Appendix. Crossover size between nucleation-dominated and growth-dominated erasure

A.1 Premises and conventions

Erasure here means the crystallisation of an amorphous mark. It proceeds by inward growth of the crystal that surrounds the mark and by nucleation and growth of new crystals inside it. The competition between the two routes is derived under four premises, which set the range of validity of every result below.

(i) Geometry. At time t = 0 the mark is an amorphous ball of radius R, and the material outside it is crystalline. The material is a continuum whose volume does not change on crystallisation. Position vectors x, y and z are measured from the centre of the mark, and r = |x|.

(ii) Constant conditions. From t = 0 onward the temperature is uniform and constant. The growth speed u and the nucleation rate I, counted per unit amorphous volume and unit time, are positive constants that do not depend on position, time or R.

(iii) Growth. Every boundary between crystal and amorphous material advances along its normal at the speed u, whatever its orientation or curvature. This applies to the rim, which starts to move at t = 0, and to each nucleus from the moment of its birth. Growth stops where two crystals meet, and crystallised material stays crystalline.

(iv) Nucleation. Nuclei are born as points, at random and independently, in material that is still amorphous. The mark contains no nuclei at t = 0, and the boundaries provide no additional nucleation sites.

Probabilities refer to repeated erasures of marks with the same R, u and I. Angle brackets denote averages over these erasures.

A.2 Probability that a region contains no nucleation event

The volume available for nucleation depends on the earlier history of the mark. To remove this dependence from the counting, let trial events occur independently at the rate I throughout the ball, in amorphous and crystallised material alike. A trial event that falls in amorphous material becomes a nucleus, and one that falls in crystal is discarded. The retained events then occur at the rate I per unit amorphous volume, as premise (iv) requires. The trial events form a Poisson process of constant intensity I in space and time.

Consider a fixed region of space and time within the ball. Its measure W is the integral of d³y dt′ over the region and has the dimension of volume multiplied by time. The mean number of trial events in it is IW. Divide the region into n cells of equal measure W/n. For large n each cell is empty with probability 1 − IW/n, up to terms of order 1/n². The cells are independent, so their probabilities multiply, and the probability that the whole region is empty is

P(empty) = lim (n → ∞) (1 − IW/n)ⁿ = exp(−IW).   (A1)

A.3 The time at which a point crystallises

Call the rim and the nuclei sources, and define the arrival time of a source at x as the time at which its front would reach x without obstruction. The rim front is a sphere of radius R − ut, so its arrival time is

a₀(x) = (R − r)/u.   (A2)

A nucleus born at position yⱼ and time tⱼ, with j = 1, 2, …, grows as a sphere of radius u(t − tⱼ). Its arrival time is

aⱼ(x) = tⱼ + |x − yⱼ|/u.   (A3)

We assign the time (A3) to every trial event, whether it is retained or discarded. The triangle inequality gives |z| − |x| ≤ |x − z| and |x − yⱼ| ≤ |z − yⱼ| + |x − z|. Hence each of these arrival times, written a for short, satisfies

a(x) ≤ a(z) + |x − z|/u   (A4)

for any two points x and z of the ball. This inequality has two consequences.

First, the source with the smallest arrival time at x is not obstructed on its way to x. Its straight path to x lies in the ball, because a ball is convex, and for each point z on this path its arrival times obey a(x) = a(z) + |x − z|/u. If another source reached z strictly earlier, (A4) would make that source arrive strictly earlier at x as well, contrary to the choice of the first source. Since no front moves faster than u, the point x crystallises at the smallest of the arrival times of the sources.

Second, a discarded event cannot lower this smallest time. Suppose that the event j falls in crystal. Then some source has already reached yⱼ, so that a(yⱼ) ≤ tⱼ for that source. Setting z = yⱼ in (A4) gives

a(x) ≤ tⱼ + |x − yⱼ|/u = aⱼ(x)

for every x. The discarded events may therefore be included in the minimum without changing it. The crystallisation time of the point x is

T(x) = min [a₀(x), a₁(x), a₂(x), …],   (A5)

where the list runs over the rim and all trial events. Equation (A5) takes the meeting of crystals into account, yet it is expressed through independent events, to which (A1) applies.

A.4 Survival of the centre until the rim arrives

By (A2) the rim arrives at the centre at the time R/u. The centre survives internal crystallisation if no trial event has a smaller arrival time there. By (A3), an event at position y and time t′ has a smaller arrival time when t′ + |y|/u < R/u, that is, when

|y| < R − ut′,   0 < t′ < R/u.   (A6)

These conditions define a cone C in space and time. Events on its boundary have probability zero, because the boundary has zero measure. The section of C at time t′ is a ball of radius R − ut′, so the measure of the cone is

W = ∫ (4π/3)(R − ut′)³ dt′,   t′ from 0 to R/u.

With the substitution ℓ = R − ut′, dt′ = −dℓ/u, this becomes

W = [4π/(3u)] ∫₀^R ℓ³ dℓ = πR⁴/(3u).   (A7)

The centre survives if and only if C is empty. Inserting (A7) into (A1) gives the survival probability

P₀ = exp(−λ),   λ = πIR⁴/(3u).   (A8)

The dimensionless number λ is the mean number of trial events in C. Three of its four powers of R come from the volume of the mark, and the fourth comes from the time R/u for which that volume is exposed to nucleation.

A.5 What the survival of the centre implies for the whole mark

The conditions (A6) also describe the part of the mark that the rim front has not yet swept at time t′. Every nucleus must therefore be born in C, and if C is empty no nucleus forms. If C is not empty, its earliest trial event lies ahead of the rim front and has no nucleus before it. That event falls in amorphous material and becomes a nucleus. Thus P₀ is also the probability that the mark is erased by the rim alone, without a single internal nucleus.

Next define the time of complete erasure, Θ, as the largest value of T(x) in the closed ball. Trial events later than R/u cannot affect (A5), and the number of earlier ones is finite with probability one. Hence T(x) is the minimum of finitely many continuous functions. It is itself continuous and attains its largest value at some point of the ball. For every point other than the centre,

T(x) ≤ (R − r)/u < R/u,

while at the centre T(0) ≤ R/u. It follows that Θ ≤ R/u, with equality if and only if T(0) = R/u.

Three statements are therefore equivalent: the centre survives until the rim arrives; no nucleus forms in the mark; complete erasure takes the full time R/u. Each has probability P₀. With the complementary probability 1 − P₀, internal nucleation shortens the complete erasure.

A.6 The crossover radius

We define the crossover by the convention λ = 1, at which the cone contains one trial event on average and P₀ = 1/e. Solving (A8) for the radius gives

Rc = [3u/(πI)]^(1/4).   (A9)

The ratio u/I has the dimension of length to the fourth power, so Rc is a length. With the reduced radius ρ = R/Rc,

λ = ρ⁴,   P₀ = exp[−(R/Rc)⁴].   (A10)

We call erasure growth-dominated for R < Rc and nucleation-dominated for R > Rc. The probability of erasure by the rim alone tends to one as ρ → 0 and to zero as ρ → ∞.

Another threshold changes the numerical factor in (A9) and leaves the dependence on u and I unchanged. The radius at which P₀ equals a chosen value p between 0 and 1 is, from (A10),

Rₚ = Rc [ln(1/p)]^(1/4).   (A11)

For p = 1/2 this is 0.912 Rc. The probability falls from 9/10 at 0.570 Rc to 1/10 at 1.23 Rc, so this part of the transition spans a factor of 2.16 in radius, whatever the values of u and I. By (A9), halving the crossover radius requires a 16-fold increase of the ratio I/u.

A.7 The mean amorphous fraction

Let S(x, t) be the probability that the point x is still amorphous at time t. If r ≥ R − ut, the rim has arrived and S = 0. If r < R − ut, then by (A5) the point is amorphous when no trial event has occurred with

|y − x| ≤ u(t − t′),   0 < t′ < t.

Each position y in this region satisfies

|y| ≤ r + u(t − t′) < R − ut′.

The region thus lies wholly inside the mark and is not cut by its boundary. Its measure is the same for all such points x:

W(t) = ∫₀^t (4π/3) u³ (t − t′)³ dt′ = πu³t⁴/3.   (A12)

Introduce the time

τ = [3/(πIu³)]^(1/4) = Rc/u.   (A13)

Then IW(t) = (t/τ)⁴, and (A1) gives

S(x, t) = exp[−(t/τ)⁴]   for r < R − ut.   (A14)

This is the Kolmogorov–Johnson–Mehl–Avrami law for constant nucleation rate and growth speed in three dimensions, obtained here for every point ahead of the rim front. By (A13), the crossover radius is the distance that the rim travels in the time τ, during which internal crystallisation lowers the survival probability of such a point to 1/e.

The mean amorphous fraction A(t) is the average of S over the initial volume V = 4πR³/3. The ball ahead of the rim front occupies the fraction (1 − ut/R)³ of V, and S is uniform within it. Therefore

A(t) = (1 − ut/R)³ exp[−(t/τ)⁴]   for 0 ≤ t ≤ R/u,   (A15)

and A = 0 afterwards. In the reduced time s = ut/R this reads A = (1 − s)³ exp(−λs⁴), so the single parameter λ fixes the shape of the erasure curve.

A.8 Erasure times on the two sides of the crossover

The averages that follow involve the integrals

Jₖ = ∫₀^ρ wᵏ exp(−w⁴) dw = (1/4) γ((k + 1)/4, λ),   k = 0, 1, 2, 3.   (A16)

Here γ(b, λ) = ∫₀^λ v^(b−1) exp(−v) dv is the lower incomplete gamma function, and the second form follows from the substitution v = w⁴. As ρ → ∞, γ(b, λ) tends to the gamma function Γ(b), and J₀ tends to Γ(1/4)/4 = Γ(5/4) = 0.906.

The mean of a non-negative random time is the integral over t of the probability that this time exceeds t. For the centre that probability is (A14) up to t = R/u and zero afterwards. With w = t/τ,

⟨T(0)⟩ = τ ∫₀^ρ exp(−w⁴) dw = τJ₀.   (A17)

Integrating the inequalities 1 − w⁴ ≤ exp(−w⁴) ≤ 1 and using τρ = R/u gives

(R/u)(1 − λ/5) ≤ ⟨T(0)⟩ ≤ R/u.   (A18)

For large marks, the part of the integral missing from Γ(5/4) runs from ρ to infinity. In that range (w/ρ)³ ≥ 1, and inserting this factor makes the integral elementary, so that

0 ≤ Γ(5/4)τ − ⟨T(0)⟩ ≤ τ exp(−λ)/(4ρ³).   (A19)

The mean crystallisation time of the centre thus approaches R/u for small marks and the size-independent value Γ(5/4)τ for large ones. The two asymptotes intersect at R = Γ(5/4)Rc.

An erasure time t* for the mark as a whole is defined by A(t*) = ε, where ε is a prescribed residual fraction between 0 and 1. The function (A15) decreases strictly from 1 to 0, so t* is unique. Neither factor in (A15) exceeds one, so each must be at least ε at t*. This gives two upper bounds:

t* ≤ t₁ = (R/u)(1 − ε^(1/3)),   t* ≤ t₂ = τ [ln(1/ε)]^(1/4).   (A20)

From here on t₁ and t₂ denote these bounds: t₁ is the erasure time with the rim alone, and t₂ is the time at which the exponential factor in (A15) equals ε. The exponential factor in (A15) lies between exp(−λ) and 1, so it tends to one as ρ → 0, and t*/t₁ → 1. As ρ → ∞, the quantity ut*/R ≤ ut₂/R tends to zero, the first factor tends to one, and t*/t₂ → 1. In the growth-dominated limit the erasure time is therefore proportional to R/u and independent of I. In the nucleation-dominated limit it is proportional to (Iu³)^(−1/4) and independent of R.

A.9 Volume taken by the rim and number of nuclei

A point joins the rim crystal when no trial event has an arrival time there smaller than a₀(x). By (A12) and (A1), this has probability exp[−(a₀/τ)⁴]. The rim reaches the radius r at the reduced time s = 1 − r/R, so that (a₀/τ)⁴ = λs⁴. The shell between r and r + dr holds the fraction 3r²dr/R³ of the mark. The mean fraction f of the volume that is crystallised from the rim is consequently

f = 3 ∫₀¹ (1 − s)² exp(−λs⁴) ds.

Setting w = ρs and expanding the square gives

f = (3/ρ)(J₀ − 2J₁/ρ + J₂/ρ²).   (A21)

The remaining fraction 1 − f belongs to crystals nucleated inside the mark. The integrand of f decreases strictly with λ, and so does f. A lower bound follows from exp(−λs⁴) ≥ 1 − λs⁴ together with 3 ∫₀¹ (1 − s)² s⁴ ds = 1/35. An upper bound follows on replacing (1 − s)² by one and extending the integral to infinity. Hence

1 − λ/35 ≤ f ≤ 3Γ(5/4)/ρ.   (A22)

The rim share thus falls from one to zero as the mark grows, and it passes through 1/2 at a single radius Rᵥ. Solving (A21) numerically gives Rᵥ = 4.30 Rc. At the crossover radius itself, f = 0.974. By (A10) and Section A.5, Rc is the radius at which nuclei take the centre and shorten complete erasure with probability 1 − 1/e. The larger radius Rᵥ is that at which they take half of the volume on average. Both scale as (u/I)^(1/4).

The plot below shows P₀ from (A10) and f from (A21) against the reduced radius ρ on a logarithmic axis, a form in which both curves hold for all values of u and I. The probability P₀ drops steeply around Rc, where the rim still takes nearly the whole volume, whereas f declines slowly and reaches 1/2 only at ρ = 4.30. Between Rc and Rᵥ most erasures therefore involve internal nuclei, yet the rim crystallises more than half of the mark on average.

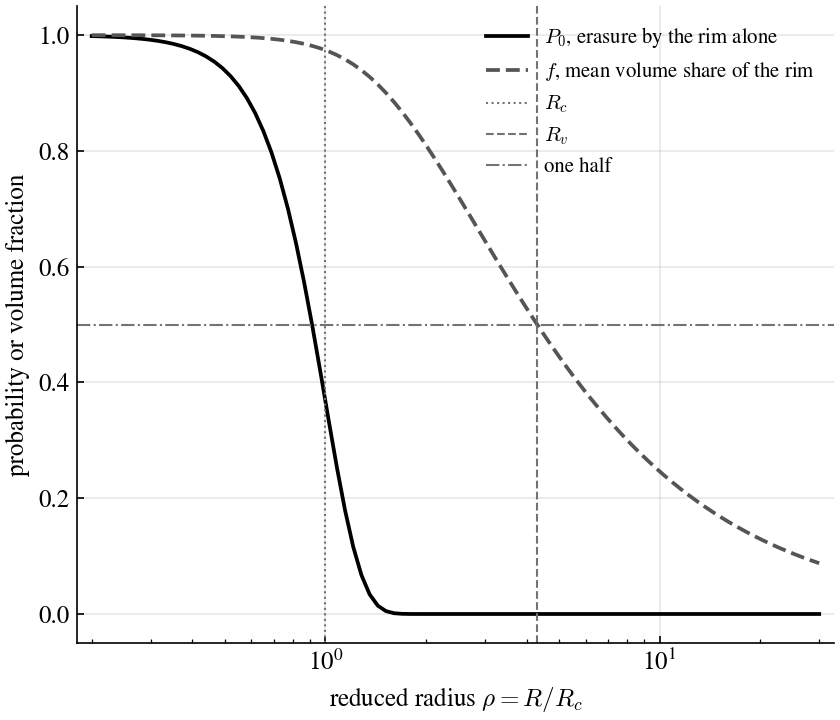

Finally, let N be the number of nuclei that form during one erasure. Whether a trial event is retained is decided by the events before it, which are independent of it. The mean birth rate of nuclei at time t is thus IVA(t). Integrating over time, with dt = (R/u) ds and IVR/u = 4λ, gives

⟨N⟩ = 4λ ∫₀¹ (1 − s)³ exp(−λs⁴) ds = 4(ρ³J₀ − 3ρ²J₁ + 3ρJ₂ − J₃).   (A23)

As λ → 0 the integral tends to 1/4, so ⟨N⟩/λ → 1. As ρ → ∞ each Jₖ tends to a constant, and the term in ρ³ dominates. The number of nuclei per unit volume then tends to 3Γ(5/4)/(πRc³). The length that separates the two regimes therefore also fixes the mean number density of grains in the limit R/Rc → ∞.

A.10 Numerical illustration: a model Sc-Sb-Te cell with abundant nuclei

Consider a model of a Sc-Sb-Te cell that obeys premises (i) to (iv), with the abundance of nuclei represented by the steady rate I. Take an assumed growth speed u = 1 m/s and an assumed nucleation rate I = 10³² m⁻³ s⁻¹ at the erasure temperature. The results that follow belong to this model and are not measured properties of the alloy. Equations (A9) and (A13) give

Rc = 9.89 nm,   τ = 9.89 ns.

The probability of erasure by the rim alone is 1/2 at a radius of 9.02 nm, and the rim takes half of the volume at Rᵥ = 42.5 nm. For a residual fraction ε = 0.01, the size-independent bound in (A20) is t₂ = 14.5 ns. The table lists λ from (A8), ⟨T(0)⟩ from (A17), t* from (A15), t₁ from (A20), f from (A21) and ⟨N⟩ from (A23) for four radii of the mark.

R (nm) | λ | ⟨T(0)⟩ (ns) | t* (ns) | t₁ (ns) | f | ⟨N⟩
5 | 0.0654 | 4.94 | 3.91 | 3.92 | 0.998 | 0.0654
10 | 1.05 | 8.39 | 7.58 | 7.85 | 0.973 | 1.03
20 | 16.8 | 8.96 | 11.7 | 15.7 | 0.805 | 14.7
50 | 654 | 8.96 | 13.7 | 39.2 | 0.441 | 351

The mark of radius 5 nm is growth-dominated: it is erased without any nucleus with probability P₀ = 0.937, and t* is within one per cent of t₁. The mark of radius 10 nm lies close to the crossover, with P₀ = 0.351. At 20 nm the probability has fallen to 5.29 × 10⁻⁸, although the rim still takes more than half of the volume on average.

The mark of radius 50 nm exceeds both Rc and Rᵥ. Internal nuclei crystallise on average 55.9 per cent of it, and its erasure time of 13.7 ns is shorter than that with the rim alone by a factor of 2.87. At the same growth speed, this mark would be growth-dominated for nucleation rates below 3u/(πR⁴) = 1.53 × 10²⁹ m⁻³ s⁻¹. At the assumed rate, the model cell is nucleation-dominated for every mark of radius greater than 9.89 nm.